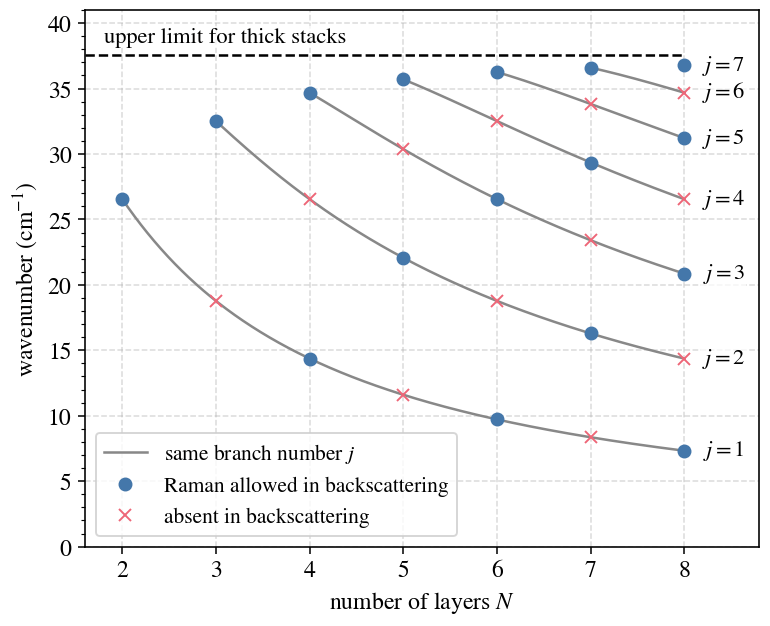

**Question:** Suppose my AB-stacked flake gives a Raman line exactly at the height of the blue circle for $N=2$. Can I conclude that it has two layers?

**Answer:** Not from that line alone, but a second look at the spectrum can settle it. Build it up in four steps.

**1. The dashed line sets the scale.** The model treats layers as rigid sheets sliding against their neighbours, joined by equal springs. At the dashed limit, neighbours move oppositely and each layer feels two springs. In a bilayer it feels only one, so the squared frequency halves: $37.5/\sqrt2\approx26.5$ cm⁻¹. That is your line.

**2. The grey curves show who shares it.** Move right at this height. You meet a marker at every even $N$, each time one curve further up. For four layers the motion is → ← ← →. The middle two move together, so the spring between them never stretches: the stack vibrates as two independent bilayers. Six layers make three bilayers, eight make four.

**3. The marker shapes thin out the candidates.** Neighbouring bilayers swing in opposite senses, so their contributions to the backscattered Raman signal cancel in pairs. Two or four bilayers leave nothing, hence the crosses. With three, one contribution is left over. Your line therefore fits $N=2$ or $N=6$ within the plotted range.

**4. The top of the column decides.** Go up from the six-layer circle to the highest blue circle in that column, and search your spectrum there. If all interfaces scatter alike, that line should be much stronger than the one you already have. So if your setup would detect it and it is missing, choose two layers. The same test rules out thicker stacks, since their highest allowed line always lies above the bilayer's.

One caution: the wavenumbers here come from round model stiffness and mass values. For a real material, rescale the vertical axis first, ideally with a flake of known thickness.